Minority-carrier correlation shift in the plasmon-pole model

A single hole in heavily doped n-type material polarises the electron gas around it, and its energy falls. The problems below derive this shift Δ for a model with the following premises.

• The majority electrons have density n and occupy ν equivalent valleys, each isotropic and parabolic with mass m. The temperature is zero.
• The donors form a uniform positive background, so the electron gas is homogeneous.
• The hole has one isotropic parabolic band of mass M and sits at its band edge, with wave vector zero.
• The host crystal enters through a constant permittivity ε = ε_r ε₀. SI units are used, and e is the elementary charge.
• Δ is a hole energy. A negative Δ therefore raises the valence-band edge on the electron energy scale by |Δ|.

The Fourier transform of the Coulomb energy e²/(4πεr) is v_q = e²/(εq²), and the plasma frequency is defined by ω_p² = ne²/(εm).

PROBLEM 1. Strength and dispersion of the plasmon pole

Let ρ_q = Σ_j exp(−iq·r_j) be a Fourier component of the electron density, with N electrons in the volume V. The plasmon-pole model assumes that ρ_q†, acting on the ground state |0⟩, leads to one excited state of energy ħω_q. Find the squared matrix element A_q, and fix ω_q by requiring that the static response agree with Thomas-Fermi screening.

Solution. For electrons of mass m whose interactions depend on positions alone, and for a ground state with inversion symmetry, the f-sum rule reads

Σ_s E_s |⟨s|ρ_q†|0⟩|² = Nħ²q²/(2m),

where E_s is the excitation energy of state s. With one state in the sum,

A_q = Nħq²/(2mω_q).   (1)

Now let a static potential energy 2u cos(q·r) act on every electron. The perturbation is u(ρ_q + ρ_q†). To first order in u, the excited states of wave vectors q and −q contribute equally, and

⟨ρ_q⟩ = −2uA_q/(ħω_q).

The density change is 2n₁ cos(q·r) with n₁ = ⟨ρ_q⟩/V, so (1) gives

n₁ = −[nq²/(mω_q²)] u.

The electrons add their own Coulomb potential v_q n₁ to u. The total amplitude is

u_tot = u + v_q n₁ = u (1 − ω_p²/ω_q²).   (2)

In the Thomas-Fermi description the density follows the total potential locally, n₁ = −(dn/dE_F) u_tot, where E_F is the Fermi energy measured from the conduction-band edge. Then u_tot = u − v_q (dn/dE_F) u_tot, or

u_tot = u q²/(q² + Q²),   Q² = (e²/ε) dn/dE_F.   (3)

Equating (2) and (3) gives ω_p²/ω_q² = Q²/(q² + Q²), and therefore

ω_q² = ω_p² (1 + q²/Q²).   (4)

For parabolic valleys with two spin states, n = νk_F³/(3π²) and E_F = ħ²k_F²/(2m). Hence n is proportional to E_F^(3/2), dn/dE_F = 3n/(2E_F), and

Q² = 3ne²/(2εE_F).   (5)

PROBLEM 2. The shift as an integral over plasmons

Calculate the energy of the hole at its band edge to second order in its interaction with the electron density.

Solution. The attraction between a hole at R and the electrons is

H_int = −(1/V) Σ_q v_q exp(iq·R) ρ_q.

The term q = 0 cancels against the repulsion from the donor background. The first-order energy of the remaining terms vanishes, because ⟨0|ρ_q|0⟩ = 0 for q ≠ 0 in a homogeneous gas. The hole is distinguishable from the conduction electrons and there is no second hole, so no exchange term arises.

In second order the hole passes from wave vector zero to q, while the plasma takes up −q in one plasmon. This intermediate state lies higher than the initial one by ħω_q + ħ²q²/(2M). The second term is the recoil energy of the hole. By inversion symmetry the squared matrix element is v_q²A_q/V², so

Δ = −Σ_q (v_q²A_q/V²) / [ħω_q + ħ²q²/(2M)].

Insert (1) and use v_q nq²/m = ω_p². One factor v_q remains, and ħ cancels:

Δ = −(1/V) Σ_q v_q ω_p² / {2ω_q [ω_q + ħq²/(2M)]}.

The sum becomes V∫d³q/(2π)³. The factor 4πq² from the angles removes the q² in the denominator of v_q, and the constants combine to 4π/(2·8π³) = 1/(4π²). The result is

Δ = −[e²/(4π²ε)] ∫₀^∞ dq ω_p² / {ω_q [ω_q + ħq²/(2M)]}.   (6)

In Gaussian units e²/(4πε) is written e²/ε_r, and the prefactor of (6) becomes −e²/(πε_r).

PROBLEM 3. Two limiting forms

Evaluate (6) (a) for an infinitely heavy hole with the dispersion (4), and (b) for finite M with dispersionless plasmons, ω_q = ω_p. Confirm (a) by an electrostatic argument.

Solution. (a) For M → ∞ the recoil term vanishes and the integrand is ω_p²/ω_q² = Q²/(q² + Q²). Its integral is πQ/2, so

Δ_st = −e²Q/(8πε).   (7)

The same value follows from electrostatics. Thomas-Fermi screening turns the potential energy e²/(4πεr) of a second positive elementary charge near the hole into e²exp(−Qr)/(4πεr). The induced part is

(e²/4πε) [exp(−Qr) − 1]/r,

which tends to −e²Q/(4πε) as r → 0. In a linear medium, the energy gained by a fixed charge is half the product of the charge and the induced potential at its position. The half reproduces (7).

(b) With ω_q = ω_p the integrand is 1/[1 + ħq²/(2Mω_p)]. Its integral is (π/2)√(2Mω_p/ħ), and

Δ_dl = −[e²/(8πε)] √(2Mω_p/ħ).   (8)

The two forms differ in the wave number that sets the scale. In (7) it is the screening wave number Q. In (8) it is the wave number at which the recoil energy of the hole equals ħω_p. In Gaussian units the common prefactor e²/(8πε) becomes e²/(2ε_r).

PROBLEM 4. Closed form with recoil and dispersion

Evaluate (6) for finite M with the dispersion (4).

Solution. Put q = Qx and define the ratio of the recoil energy at q = Q to the plasmon energy at q = 0,

r = ħQ²/(2Mω_p).   (9)

From here on r denotes this ratio. Then

Δ = −[e²Q/(8πε)] F(r),
F(r) = (2/π) ∫₀^∞ dx / {s(s + rx²)},   s = √(1 + x²).   (10)

The substitution x = sinh t gives dx/s = dt, and the integral in (10) becomes

J = ∫₀^∞ dt / (r cosh²t + cosh t − r).

Write z = cosh t. The denominator rz² + z − r has one root between 0 and 1. Call it cos θ:

cos θ = [√(1 + 4r²) − 1]/(2r),   0 < θ < π/2.   (11)

The product of the roots is −1, so the other root is −1/cos θ, and

rz² + z − r = r(z − cos θ)(z + 1/cos θ).

Equation (11) also implies r = cos θ/sin²θ, from which r(cos θ + 1/cos θ) = (1 + cos²θ)/sin²θ. Partial fractions then give

J = [sin²θ/(1 + cos²θ)] ∫₀^∞ dt [1/(cosh t − cos θ) − 1/(cosh t + 1/cos θ)].

Both integrals follow from the substitution w = tanh(t/2), which yields

∫₀^∞ dt/(cosh t + cos a) = a/sin a   for 0 < a < π,
∫₀^∞ dt/(cosh t + cosh b) = b/sinh b   for b > 0.

The first integral needs a = π − θ. The second needs cosh b = 1/cos θ, hence sinh b = tan θ. Collecting terms,

F = (2/π) [sin θ/(1 + cos²θ)] [π − θ − cos θ arcosh(1/cos θ)].   (12)

For r → 0, θ tends to π/2, the product cos θ arcosh(1/cos θ) tends to zero, and F → 1. This recovers (7). For r → ∞, θ tends to zero with rθ² → 1, so F√r → 1. Since Q/√r = √(2Mω_p/ħ), this recovers (8).

PROBLEM 5. Bounds and density dependence

Show that (7) and (8) both bound the magnitude of the shift from above. Then find how fast |Δ| can grow with n when m, M, ν and ε are fixed.

Solution. For x > 0, s exceeds 1. The denominator s(s + rx²) is therefore larger than s² and also larger than 1 + rx². The integrals of 1/s² and 1/(1 + rx²) are π/2 and π/(2√r). Hence

F(r) < 1 and F(r) < 1/√r,

which means |Δ| < |Δ_st| and |Δ| < |Δ_dl|. The two bounds coincide at r = 1. For r > 1 the dispersionless bound (8) is the lower one.

How close does the shift come to its two bounds as r varies? The plot shows F(r) = |Δ|/|Δ_st| from (10) with the bounds 1 and 1/√r; no other parameter enters. The curve approaches the static bound at small r and the dispersionless bound at large r, and in relative terms it lies furthest below the lower bound at r = 1, where F = 0.573.

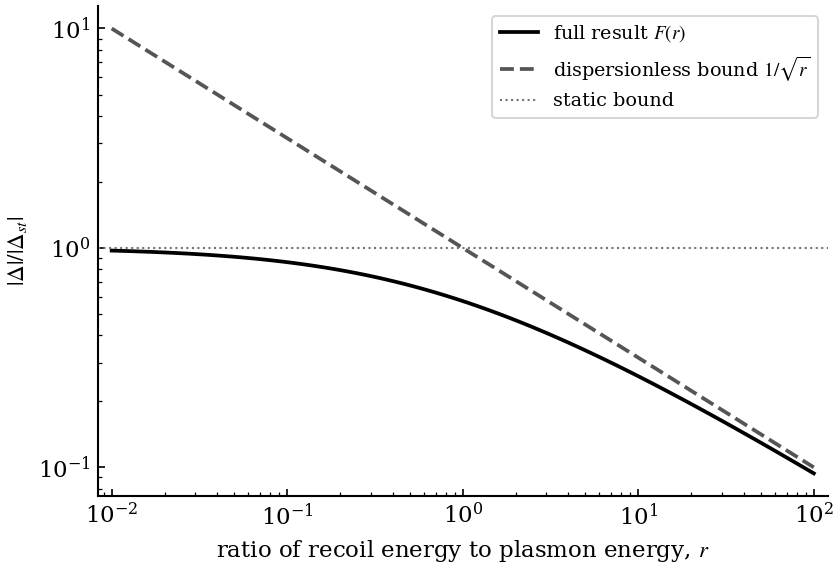

For the density dependence, E_F ∝ n^(2/3) gives Q ∝ n^(1/6), while ω_p ∝ n^(1/2). By (9), r ∝ n^(−1/6). The static form (7) thus grows as n^(1/6), and the dispersionless form (8) as n^(1/4).

The integrand in (10) falls as r rises, so F decreases with r. Substituting y = x√r gives

√r F(r) = (2/π) ∫₀^∞ dy / {σ(σ + y²)},   σ = √(1 + y²/r),

and here the integrand rises with r, so √r F increases with r. A higher density means a smaller r. It follows that |Δ|/n^(1/6) ∝ F increases with n, while |Δ|/n^(1/4) ∝ √r F decreases. For two densities n_b > n_a,

(n_b/n_a)^(1/6) < |Δ_b|/|Δ_a| < (n_b/n_a)^(1/4).   (13)

The shift therefore grows faster than the static form and more slowly than the dispersionless form.

PROBLEM 6. Holes in a model of n-type silicon

Calculate the shift for electron densities from 10¹⁹ to 10²⁰ cm⁻³. Take ε_r = 11.7, the compiled static dielectric constant of silicon at 300 K (Ioffe Institute), as the constant background of the zero-temperature model. The remaining parameters are assumed: ν = 6 valleys, electron mass m = 0.3 m_e and hole mass M = 0.5 m_e, where m_e is the free-electron mass.

Solution. At n = 10¹⁹ cm⁻³ the Fermi wave number is k_F = (3π²n/ν)^(1/3) = 0.367 nm⁻¹, and the Fermi energy is 17.1 meV. Equation (5) gives Q = 1.17 nm⁻¹. The plasmon energy is ħω_p = 62.7 meV, so (9) gives r = 1.65. From (11), θ = 0.735 rad, and (12) yields F = 0.497. The static form (7) is −71.7 meV. Multiplying it by F gives

Δ = −35.6 meV.

The same steps at two higher densities complete the table. Energies are in meV.

n (cm⁻³) | E_F | ħω_p | r | Δ_st | Δ_dl | Δ
10¹⁹ | 17.1 | 62.7 | 1.65 | −71.7 | −55.8 | −35.6
3 × 10¹⁹ | 35.5 | 109 | 1.37 | −86.1 | −73.4 | −45.2
10²⁰ | 79.3 | 198 | 1.12 | −105 | −99.2 | −58.4

In the model, the valence-band edge rises by 35.6 meV at the lower end of the range and by 58.4 meV at the upper end. These amounts are the contribution of minority-carrier correlation to the narrowing of the gap.

The ratio r exceeds 1 throughout the range, so the dispersionless form is the lower of the two bounds. Because r ∝ n^(−1/6), the bounds meet at the density n₀r₀⁶, where n₀ and r₀ are the values in any one row of the table. This density is 2.02 × 10²⁰ cm⁻³ and lies above the range.

Over the range |Δ| grows by a factor of 1.64. The limits in (13) for this density ratio are 1.47 and 1.78. The mean exponent, ln(|Δ_b|/|Δ_a|)/ln(n_b/n_a) between the ends of the range, is 0.215.

The assumed hole mass enters through r alone. Doubling M at the lowest density halves r and changes the shift from −35.6 to −43.1 meV. The magnitude grows by a factor of 1.21. This factor is below √2, as it must be because √r F increases with r. A heavier hole recoils less, and its energy moves towards the static value of −71.7 meV.